Question: How far off resonance may my π pulse be if its amplitude is already 1 percent wrong?

I'm writing the drive specification for a germanium hole spin qubit. The data are:

• nominal Rabi frequency: f_R = 50 MHz (cycles per second, on resonance)
• pulse: square, with its duration set for a π rotation at the nominal Rabi frequency
• static relative amplitude error: a = +1 percent or −1 percent, sign unknown
• allowed average gate infidelity from amplitude and frequency errors together: 3 × 10⁻⁴

What is the largest static detuning I can allow, in MHz? And where do the factors of 2π go?

Answer:

Specify a detuning of at most ±0.7 MHz. The factors of 2π cancel as long as the detuning and the Rabi frequency are both angular or both cyclic. Here is the derivation.

Model and conventions

Treat the hole spin as an isolated two-level system in the rotating-wave approximation. Work in the frame that rotates at the drive frequency, with the drive phase along x. Let Ω = 2πf_R be the nominal angular Rabi frequency, and let D be the spin's angular frequency minus the drive's. Both errors are constant during the pulse, so

H = (ħ/2) [Ω(1 + a) σx + D σz].

The pulse lasts t = π/Ω. With δ = D/Ω, the evolution is

U = exp{−i(π/2) [(1 + a) σx + δ σz]}.

The target, judged in this same drive frame, is X = exp(−iπσx/2) = −iσx.

Step 1: average infidelity of a single-qubit gate

The error operator X†U is a rotation, so it can be written as

X†U = w − i c·σ, with w and c real and w² + |c|² = 1.

For a pure input state with Bloch vector r, the state fidelity is

|⟨ψ|X†U|ψ⟩|² = w² + (c·r)².

Averaged uniformly over the Bloch sphere, (c·r)² gives |c|²/3. The average gate fidelity is therefore F = w² + (1 − w²)/3, and

1 − F = (2/3)(1 − w²).

Step 2: find w for this pulse

Define R = √[(1 + a)² + δ²]. The pulse rotates the spin by the angle πR about the axis (1 + a, 0, δ)/R, so

U = cos(πR/2) − i sin(πR/2) [(1 + a) σx + δ σz]/R.

Half the trace of X†U is w = (1 + a) sin(πR/2)/R. Hence, within the model and without expanding in the errors,

1 − F = (2/3) {1 − (1 + a)² sin²(πR/2)/R²}.

Step 3: expand for small errors

To second order, R ≈ 1 + a + δ²/2. The two factors in w² become

sin²(πR/2) = cos²[π(R − 1)/2] ≈ 1 − π²a²/4,
(1 + a)²/R² = 1 − δ²/R² ≈ 1 − δ².

Multiplying them and keeping second order gives

1 − F ≈ (π²/6) a² + (2/3)(D/Ω)².

There is no cross term a·δ at this order, so the two errors draw on the budget separately.

Step 4: put in the numbers

Angular Rabi frequency: Ω = 2π × 50 MHz = 3.14 × 10⁸ rad/s.

Pulse duration: t = π/Ω = 1/(2f_R) = 10 ns.

Amplitude contribution: (π²/6)a² = 1.64 × 10⁻⁴.

Left for detuning: 3 × 10⁻⁴ − 1.64 × 10⁻⁴ = 1.36 × 10⁻⁴.

Solving (2/3)(D/Ω)² = 1.36 × 10⁻⁴ for the limit gives

|D|/Ω = √(3 × 1.36 × 10⁻⁴ / 2) = 0.0143,
|D| = 0.0143 × 3.14 × 10⁸ rad/s = 4.48 × 10⁶ rad/s.

As a cyclic frequency, this is

|D|/(2π) = 0.0143 × 50 MHz = 0.713 MHz.

This is where the 2π question is settled: D/Ω equals the cyclic detuning divided by f_R. Dividing an angular detuning by a cyclic Rabi frequency would make the ratio too large by 2π.

Step 5: check the limit without the expansion

Put the second-order limit into the full expression from step 2:

• a = +1 percent: 1 − F = 3.006 × 10⁻⁴
• a = −1 percent: 1 − F = 2.993 × 10⁻⁴

The positive error lands slightly above the budget, so the limit needs rounding down. At a detuning of 0.7 MHz, the same expression gives

• a = +1 percent: 1 − F = 2.957 × 10⁻⁴
• a = −1 percent: 1 − F = 2.945 × 10⁻⁴

Both values meet the budget. Smaller detunings meet it too: at fixed a, reducing |D| reduces R, and sin(πR/2)/R decreases with R for 0 < R < 2. A smaller |D| therefore raises w² and lowers the infidelity. The sign of D doesn't matter, because D enters only through δ².

How much detuning tolerance does the amplitude error cost? The plot shows the full infidelity from step 2 against detuning for f_R = 50 MHz, with a = +1 percent and with no amplitude error. The amplitude error alone uses more than half the budget at zero detuning, so the curve crosses the allowed infidelity just beyond 0.7 MHz, whereas with a perfect amplitude it would do so only at about 1.06 MHz.

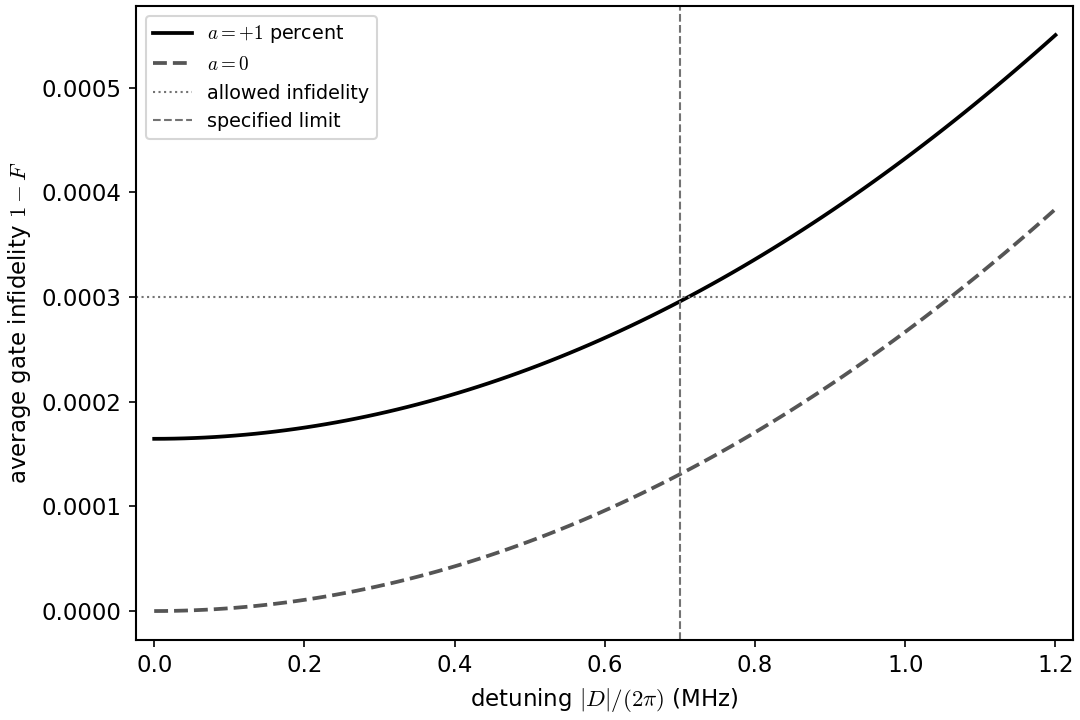

Result: for an amplitude error of either +1 or −1 percent, keep the drive within ±0.7 MHz of the spin's resonance frequency.